# Remark on the central intensity in air and in resist

The manuscript concludes that, at $\omega = 0.45\,\omega_p$, replacing the resist by air makes the centre of the ring about three times darker under linear polarization. The figure supports a factor of three, but in a different quantity.

Panel (b) plots $\rho = I_\mathrm{lin}/I_\mathrm{rad}$, the central $|E|^2$ under linear light divided by that under radial light, for equal peak slit fields and a ring many plasmon wavelengths round. Follow the dotted line from the magenta curve to the green one: $\rho$ does fall about threefold. But $I_\mathrm{rad}$ need not be the same in the two media.

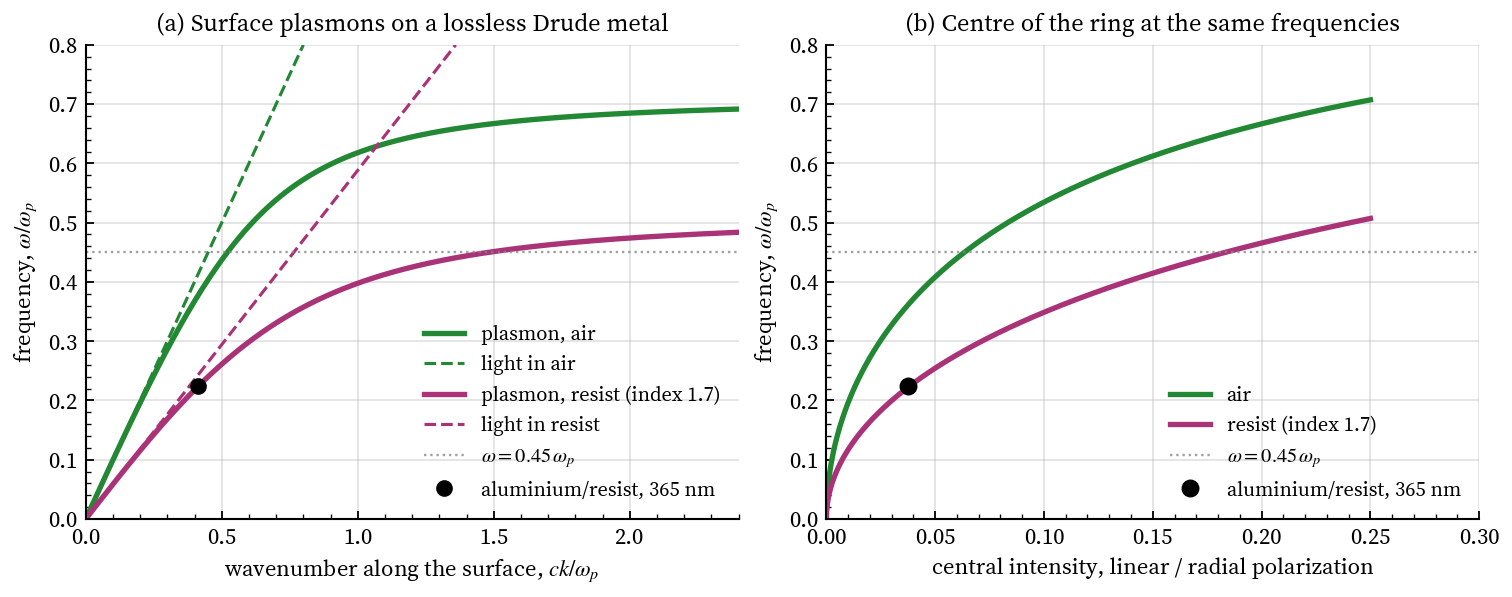

The ratio itself obeys a simple law. At the centre, the plasmon field is purely normal to the metal under radial light and purely in-plane under linear light, which gives

$$\rho = \frac{\varepsilon_d}{4|\varepsilon_m|},$$

where $\varepsilon_d$ and $\varepsilon_m$ are the permittivities of the dielectric and the metal. At fixed frequency $\varepsilon_m$ is fixed, so $\rho$ grows as the square of the refractive index. The step between the curves is therefore $1.7^2 = 2.89$.

The authors could use this to predict a third medium. For water, taking an index of 1.33, multiply the green reading on the dotted line by $1.33^2 \approx 1.77$; the result should be near 0.11. The rule holds up to the abscissa where both curves stop. There $\varepsilon_d = |\varepsilon_m|$, and the bound plasmon of this lossless Drude model ceases to exist. At $0.45\,\omega_p$, where $|\varepsilon_m| = 3.94$, that limits the index to about 1.98.

For the absolute intensity, the relevant relation is

$$\frac{I_\mathrm{lin}^\mathrm{air}}{I_\mathrm{lin}^\mathrm{resist}} = \frac{1}{2.89}\,\frac{I_\mathrm{rad}^\mathrm{air}}{I_\mathrm{rad}^\mathrm{resist}}.$$

The stated conclusion requires the last fraction to be one. If it exceeds 2.89, the linear centre is *brighter* in air.

Panel (a) shows why this matters. Where the dotted line meets the two plasmon curves, compare their slopes. The magenta curve is much flatter, so its plasmon has the lower group velocity. In a real metal, the same damping rate in time would then cost it more amplitude per distance travelled from slit to centre. This loss favours air, increasingly so for larger rings. The strength with which the slit launches each plasmon also differs, and neither effect is contained in $\rho$.

I ask the authors to supply $I_\mathrm{rad}$ in both media, calculated with a complex metal permittivity, the actual ring radius and a stated height above the metal. The slit field must be obtained from the same incident power in each case. Multiplying each $I_\mathrm{rad}$ by its $\rho$, recalculated for the same slit fields, would settle the matter. Otherwise, the claim should be restated as one about the linear-to-radial ratio.